# The prism beam expander: margin comments on limits and scaling

## The statement

A collimated monochromatic beam, treated as a plane wave, passes from a medium of index 1 through $N$ equal prisms. The prisms are homogeneous, isotropic, non-magnetic and non-absorbing, with index $n>1$. Each entrance face is uncoated and is met at an angle $\theta$ from its normal, with $0\le\theta<\pi/2$. Each exit face is met at normal incidence and has an ideal antireflection coating. All prisms share one plane of incidence, and the electric field lies in that plane (p-polarised light). The apertures pass the whole beam, and reflected light does not return to it.

If the chain multiplies the width of the beam in that plane by $M$, its one-way power transmission is

$$T_N=T^N,\qquad T=\frac{4nm}{(n+m)^2},\qquad m=M^{1/N}. \tag{1}$$

The worked setting is one prism with $M$ = 5 at a vacuum wavelength of 193 nm. Its index is an assumed $n$ = 1.56, a model value standing in for fused silica, so the numbers below belong to this model prism.

## 1. At "multiplies the width"

The angle of refraction $\varphi$ obeys $\sin\theta=n\sin\varphi$. A beam of width $w$ lights a strip of length $w/\cos\theta$ on the entrance face. The refracted beam leaves the same strip at the angle $\varphi$, so its width is $w\cos\varphi/\cos\theta$. A normal exit requires an apex angle equal to $\varphi$ and leaves this width unchanged. One prism therefore magnifies by

$$m=\frac{\cos\varphi}{\cos\theta},\qquad m^2=1+k^2\tan^2\theta,\qquad k=\sqrt{1-\frac1{n^2}}. \tag{2}$$

Successive magnifications multiply, which gives $M=m^N$. Since $m$ rises monotonically from 1 to infinity with $\theta$, it can replace the angle as the independent variable:

$$\tan\theta=\frac{\sqrt{m^2-1}}{k},\qquad \cos^2\theta=\frac{n^2-1}{n^2m^2-1},\qquad \sin^2\varphi=\frac{m^2-1}{n^2m^2-1}. \tag{3}$$

The model prism needs $\theta$ = 81.1° and an apex angle of 39.3°. The lit strip is 6.46 times as long as the incident beam is wide.

Now hold the apex angle at $\varphi_0$ and tilt the incident ray. The exit angle $\psi$ obeys $\sin\psi=n\sin(\varphi-\varphi_0)$. At $\varphi=\varphi_0$ this gives $d\psi/d\theta=n\,d\varphi/d\theta=1/m$. Small angular spreads shrink by the factor by which the width grows, and their product with the width is conserved.

## 2. At the fraction: why a magnification gives a loss

Let $r$ and $t$ be the reflected and transmitted magnetic-field amplitudes, each divided by the incident one. For p-polarised light this field is parallel to the face. The tangential electric field of a wave is proportional to its magnetic field times the cosine of its angle, divided by the index, with the opposite sign for the reflected wave. Continuity of the two tangential fields gives

$$1+r=t,\qquad (1-r)\cos\theta=\frac{t\cos\varphi}{n}.$$

Division by $\cos\theta$ turns the second condition into $1-r=(m/n)t$. The ratio of cosines that widens the beam is thus the same ratio that enters the boundary condition. The power crossing the face is proportional to the product of the tangential fields, so

$$r=\frac{n-m}{n+m},\qquad t=\frac{2n}{n+m},\qquad T=\frac mn\,t^2=1-r^2=\frac{4nm}{(n+m)^2}. \tag{4}$$

Multiplying $N$ such factors proves (1). The model prism transmits 0.725 of the power and reflects 0.275. The transmitted power is spread over $m$ times the area, so the irradiance falls to $T/m$ = 0.145 of its incident value.

## 3. At the absence of any length

The problem has three pure numbers, $n$, $M$ and $N$, and two lengths, the vacuum wavelength $\lambda$ and the width $w$. Admitting a power absorption coefficient $\kappa$ adds a third length, $1/\kappa$. Three lengths form two independent ratios, so for a given beam profile and placement the transmission has the form

$$\mathcal F\left(n,\,M,\,N,\,\frac{\lambda}{w},\,\kappa w\right).$$

Equation (1) is the case in which both ratios vanish. It is unchanged when beam and prisms are scaled together, and the wavelength enters it through $n$. Comment 12 restores the two ratios.

Dimensional analysis leaves $n$ and $m$ separate, but the boundary conditions combine them into $m/n$. With $x=\ln(m/n)$, equation (4) becomes one curve for all indices:

$$T=\operatorname{sech}^2\frac x2,\qquad f(x)\equiv\ln T,\qquad f'=-\tanh\frac x2=r,\qquad f''=-\frac T2. \tag{5}$$

The curve is even in $x$, so $m$ and $n^2/m$ give equal transmission when both are at least 1. The local scaling exponent $\partial\ln T/\partial\ln m$ is the reflection amplitude $r$ itself. It passes from a positive value at $m=1$ through zero at $m=n$ towards $-1$ at large $m$. In the worked setting it is −0.524.

## 4. At small expansion, $m\to1$

At normal incidence (4) gives

$$r_0=\frac{n-1}{n+1},\qquad T_0=\frac{4n}{(n+1)^2}.$$

For the model, $T_0$ = 0.952: a face that expands nothing still reflects. Equation (2) gives $m=1+\tfrac12k^2\theta^2+O(\theta^4)$, and the slope in (5) then gives

$$T=T_0\left[1+r_0(m-1)+O\big((m-1)^2\big)\right]=T_0\left[1+\frac{(n-1)^2}{2n^2}\,\theta^2+O(\theta^4)\right]. \tag{6}$$

The correction is positive, so the first increments of expansion raise the transmission. The quadratic growth of $m$ with angle gives way to $m\simeq k\tan\theta$ where the two terms of $m^2$ in (2) are equal. This geometric crossover lies at $k\tan\theta=1$, that is at $m=\sqrt2$ for every index.

## 5. At the lossless point, $m=n$

By (4) the reflection vanishes if and only if $m=n$. Equation (3) then gives $\tan\theta=n$, which is Brewster incidence. A lossless entrance face therefore has its magnification fixed by the index.

Put $m=n(1+\delta)$. The loss is

$$1-T=\frac{\delta^2}{(2+\delta)^2}=\frac{\delta^2}{4}\left[1-\delta+O(\delta^2)\right].$$

A loss of at most $\rho^2$, with $0<\rho<1$, means $|r|\le\rho$. This confines $m/n$ between $(1-\rho)/(1+\rho)$ and its reciprocal. For a loss of at most 1 per cent the model allows $m$ from 1.28 to 1.91.

In the variable $x$ the odd terms disappear:

$$\ln T=-\frac{x^2}{4}+\frac{x^4}{96}+O(x^6). \tag{7}$$

The leading term is also a bound. Since $f''\ge-\tfrac12$ and $f(0)=f'(0)=0$, two integrations give $T\ge e^{-x^2/4}$ for every $x$. The worked setting has $x$ = 1.16. The first term of (7) gives a transmission of 0.712 and the two terms together give 0.726, against 0.725 from (4).

## 6. At large expansion, $m\gg n$

For $m>n$ the binomial series converges and gives

$$T=\frac{4n}{m}\left(1+\frac nm\right)^{-2}=\frac{4n}{m}\left[1-\frac{2n}{m}+\frac{3n^2}{m^2}-\dots\right]. \tag{8}$$

The product $mT$ rises towards the ceiling $4n$. In this limit a doubling of the width halves the power and quarters the irradiance.

Define the grazing angle $\gamma=\pi/2-\theta$. By (3), $\sin\gamma=(k/m)\,[1-1/(n^2m^2)]^{-1/2}$. Expanding the root and the arcsine, and using $n\sin\varphi=\cos\gamma$, gives

$$\gamma=\frac km\left[1+\frac{n^2+2}{6n^2m^2}+O(m^{-4})\right],\qquad \sin\varphi=\frac1n\left[1-\frac{k^2}{2m^2}+O(m^{-4})\right]. \tag{9}$$

The apex angle approaches the critical angle from below, and the transmission vanishes linearly with the grazing angle, $T\simeq4n\gamma/k$.

The corrections in (9) begin at $1/m^2$, while those in (8) begin at $1/m$. The geometry therefore reaches its limiting form before the transmission does. For the model prism, $k/m$ corresponds to 8.80°, within 2 per cent of the full value $\gamma$ = 8.90°. The leading term $4n/m$ is 1.25, which exceeds unity. That term overestimates $T$ by the factor $(1+n/m)^2$, and the excess falls to one tenth at $m$ = 32.0.

## 7. At the crossovers in $m$

The symmetry of (5) places a first crossover at $m=n^2$. For $1<m<n^2$ the tilted face transmits more than a face at normal incidence, and beyond $n^2$ it transmits less.

Half the power is lost when $m^2-6nm+n^2=0$. The root on the grazing side is $m=(3+2\sqrt2)\,n$.

A third crossover decides between the two limiting forms. For $x>0$ they bracket the transmission,

$$e^{-x^2/4}<T<4e^{-x}.$$

The logarithmic error of the lower form, $f+x^2/4$, grows from zero with $x$. That of the upper form, $2\ln(1+e^{-x})$, decreases to zero. They are therefore equal at a single point, found numerically at $m/n$ = 9.47.

| Point | $m$ | $\theta$ in degrees | $T$ |
|---|---|---|---|
| Normal incidence | 1 | 0 | 0.952 |
| Geometric crossover | 1.41 | 52.5 | 0.998 |
| Brewster incidence | 1.56 | 57.3 | 1 |
| Return to $T_0$ | 2.43 | 70.9 | 0.952 |
| Worked setting | 5 | 81.1 | 0.725 |
| Half power | 9.09 | 85.1 | 1/2 |
| Equal errors of the two forms | 14.8 | 87.0 | 0.346 |

The worked setting lies between the return to $T_0$ and the half-power point. Its angles follow the grazing forms (9), while its transmission is closer to the Brewster form (7) than to the leading term of (8).

The transmission $T$ of one prism is plotted against $m$ on logarithmic axes for $n$ = 1.56, together with the two forms that bracket it. The lower form $e^{-x^2/4}$ follows the full curve through the lossless maximum at $m=n$ but falls too fast at large $m$, where the upper form $4n/m$ takes over. At $m$ = 14.8 the full curve lies midway between them on this scale, well beyond the worked setting at $m$ = 5.

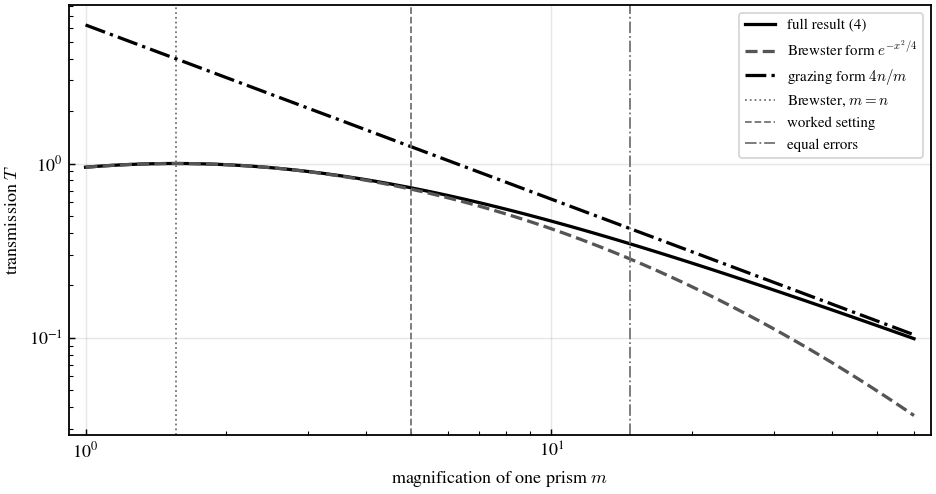

## 8. At the index: two limits that do not commute

At fixed $m$, equation (5) gives $\partial\ln T/\partial\ln n=-r$. Raising the index helps when $n<m$ and harms when $n>m$. To first order, a rise of 1 per cent in the model index raises the transmission by 0.524 per cent of its value.

Let $n\to1$ at fixed angle. Then $k^2\simeq2(n-1)$ and $m-1\simeq(n-1)\tan^2\theta$, so

$$1-T=\tfrac14(n-1)^2(1-\tan^2\theta)^2+O\big((n-1)^3\big).$$

The loss and the expansion vanish together. Let $n\to1$ at fixed $m>1$ instead. Then

$$T=\frac{4m}{(1+m)^2}\left[1+\frac{m-1}{m+1}(n-1)+\dots\right],\qquad \gamma\simeq\sqrt{\frac{2(n-1)}{m^2-1}}.$$

A finite loss survives, because the beam must approach grazing incidence as the index contrast disappears. At the expansion of the worked setting the limiting transmission is 0.556. Taking $n\to1$ before $\gamma\to0$ gives $T\to1$, while the reverse order gives $T\to0$. The crossover lies at $\gamma^2\simeq2(n-1)$, which is the point $m=\sqrt2$ of comment 4.

For $n\gg m$, equations (4) and (3) give

$$T=\frac{4m}{n}\left[1-\frac{2m}{n}+\dots\right],\qquad \cos\theta=\frac1m\left[1-\frac{1-m^{-2}}{2n^2}+\dots\right].$$

In this limit the refracted beam runs along the face normal, and its width is the length of the lit strip.

## 9. At "equal prisms"

Allow unequal magnifications $m_j$ with the same index and the same product $M$. The sum of the $x_j=\ln(m_j/n)$ is then fixed, and the logarithm of the transmission is $\sum_jf(x_j)$. By (5), $f$ is strictly concave. Jensen's inequality therefore makes the equal division the unique maximum.

Write $\ln m_j=\ln m+\epsilon_j$ with $\sum_j\epsilon_j=0$. The linear terms cancel, and the logarithm of the transmission changes by

$$-\frac T4\sum_j\epsilon_j^2+O(\epsilon^3).$$

An unequal division of a fixed total expansion thus costs power at second order.

## 10. At the exponent $N$

Put $L=\ln M$ and $\ell=\ln n$, with $M>1$. Then $\ln T_N=Nf(L/N-\ell)$. With $N$ treated as continuous, its second derivative is $-TL^2/(2N^3)$, which is negative. There is a single maximum, $T_N=1$, at

$$N_B=\frac{\ln M}{\ln n}.$$

The model has $N_B$ = 3.62. The bound of comment 5 gives

$$-\ln T_N\le\frac{(L-N\ell)^2}{4N}. \tag{10}$$

For $M\ge n$, choose the whole number nearest to $N_B$. Then $|L-N\ell|\le\ell/2$, and $-\ln T_N\le\ell^2/(16N)$. The loss can therefore be sent to zero as $M\to\infty$ by letting the number of prisms grow as $\ln M$.

**Few prisms.** At fixed $N$ and large $M$, equation (8) gives

$$T_N=\frac{(4n)^N}{M}\left[1-\frac{2Nn}{M^{1/N}}+\dots\right].$$

The power law is $1/M$ for every fixed $N$. Each added prism multiplies the prefactor by $4n$ and postpones the regime, which requires $M^{1/N}\gg2Nn$.

**Many prisms.** At fixed $M$ and large $N$, expand $f$ about $x=-\ell$, where $f'=r_0$ and $f''=-T_0/2$:

$$\ln T_N=N\ln T_0+r_0L-\frac{nL^2}{(n+1)^2N}+O(N^{-2}).$$

Hence $T_N\simeq T_0^NM^{r_0}$. The transmission decays exponentially with $N$, because each entrance face approaches normal incidence and its loss $1-T_0$.

**One prism or two.** With $s=\sqrt M$, the condition $T_1=T_2$ reduces to $(n+s)^2=2\sqrt n\,(n+s^2)$. The left side exceeds the right at $s=1$ and falls below it at large $s$, so one root of this quadratic lies above 1. It gives

$$M_{12}=\left[\frac{n+\sqrt2\,n^{3/4}(\sqrt n-1)}{2\sqrt n-1}\right]^2.$$

Two prisms transmit more than one for $M>M_{12}$. The model has $M_{12}$ = 1.88, below the expansion of the worked setting. The table divides that expansion among $N$ prisms.

| $N$ | $m$ | $\theta$ in degrees | $T_N$ | $T_NT_0^N$ |
|---|---|---|---|---|
| 1 | 5 | 81.1 | 0.725 | 0.690 |
| 2 | 2.24 | 69.0 | 0.938 | 0.850 |
| 3 | 1.71 | 61.0 | 0.994 | 0.858 |
| 4 | 1.50 | 55.4 | 0.998 | 0.820 |
| 5 | 1.38 | 51.1 | 0.981 | 0.768 |

The largest $T_N$ occurs at $N=4$, and concavity excludes a larger value further on.

## 11. At "antireflection coating" and "p-polarised"

An uncoated exit face at normal incidence transmits $T_0$. With the reflected light discarded, the chain then transmits $T_NT_0^N$, the last column of the table, and Brewster incidence no longer makes it lossless. The added term $N\ln T_0$ is linear in $N$ and preserves concavity. For the model it moves the best number of prisms from 4 to 3.

For s-polarised light the electric field is parallel to the face. In terms of electric-field amplitudes the boundary conditions are $1+r_s=t_s$ and $1-r_s=nm\,t_s$. The ratio $m/n$ in (4) is thus replaced by $nm$:

$$T_s=\frac{4nm}{(1+nm)^2},\qquad \frac{T_s}{T}=\left(\frac{n+m}{1+nm}\right)^2.$$

Since $nm>1$, there is no lossless point. The ratio $T_s/T$ decreases monotonically with $m$. It starts as $1-2r_0(m-1)$ and ends as $n^{-2}[1+2(n-1/n)/m]$, so one face favours p over s by a factor less than $n^2$. The model prism has $T_s$ = 0.403 and $T/T_s$ = 1.80, against the ceiling 2.43.

## 12. At "plane wave" and "non-absorbing"

**The ratio $\lambda/w$.** Differentiating (2) and using (3) gives the sensitivity to tilt,

$$\sigma=\frac{d\ln m}{d\theta}=\tan\theta\left(1-\frac1{n^2m^2}\right),\qquad \frac{d\ln T}{d\theta}=r\sigma. \tag{11}$$

The exit face contributes a width factor $\cos\psi/\cos(\varphi-\varphi_0)$, which departs from 1 at second order in the tilt and leaves (11) unchanged. At Brewster incidence $\sigma=(n^4-1)/n^3$, so a tilt $\Delta\theta$ costs $\sigma^2\Delta\theta^2/4$ to leading order. In the worked setting the change is of first order: raising $\theta$ by 1 mrad raises $m$ by 0.628 per cent and lowers $T$ by 0.329 per cent of its value.

Take $\lambda/w$ as the angular spread of a beam of width $w$. Its plane-wave components then differ in magnification by a fraction of order $\sigma\lambda/w$, and describing them by a single $m$ requires this fraction to be small. For an assumed width of 2 mm it is 6.06 × 10⁻⁴. At large $m$, $\sigma\simeq m/k$, so the fraction reaches unity near $m=kw/\lambda$, here 8000. By (9), this is where the grazing angle equals the angular spread.

**The ratio $\kappa w$.** Keep the real index in (4) and add Beer–Lambert attenuation inside one prism. Let the beam be uniform, with one edge at the apex. A ray leaving at a distance $\xi$ from the apex has crossed a length $\xi\tan\varphi$ of glass. Averaging $e^{-\kappa\xi\tan\varphi}$ over $0\le\xi\le mw$ multiplies $T$ by

$$A=\frac{1-e^{-a}}{a},\qquad a=\kappa mw\tan\varphi=\kappa w\sqrt{\frac{m^2-1}{n^2-1}}.$$

For small $a$, $A=1-a/2+O(a^2)$. For large $a$, $A\simeq1/a$, with a relative correction $-e^{-a}$. The crossover $a=1$ lies at $m=\sqrt{1+(n^2-1)/(\kappa w)^2}$. When $a\gg1$ and $m\gg n$, the $1/m$ law of (8) steepens to

$$TA\simeq\frac{4n\sqrt{n^2-1}}{\kappa w\,m^2}.$$

With an assumed $\kappa$ = 0.01 cm⁻¹, the crossover is at $m$ = 600. In the worked setting absorption removes 0.408 per cent of the power that enters the glass, while reflection at the entrance face removes 27.5 per cent of the incident power.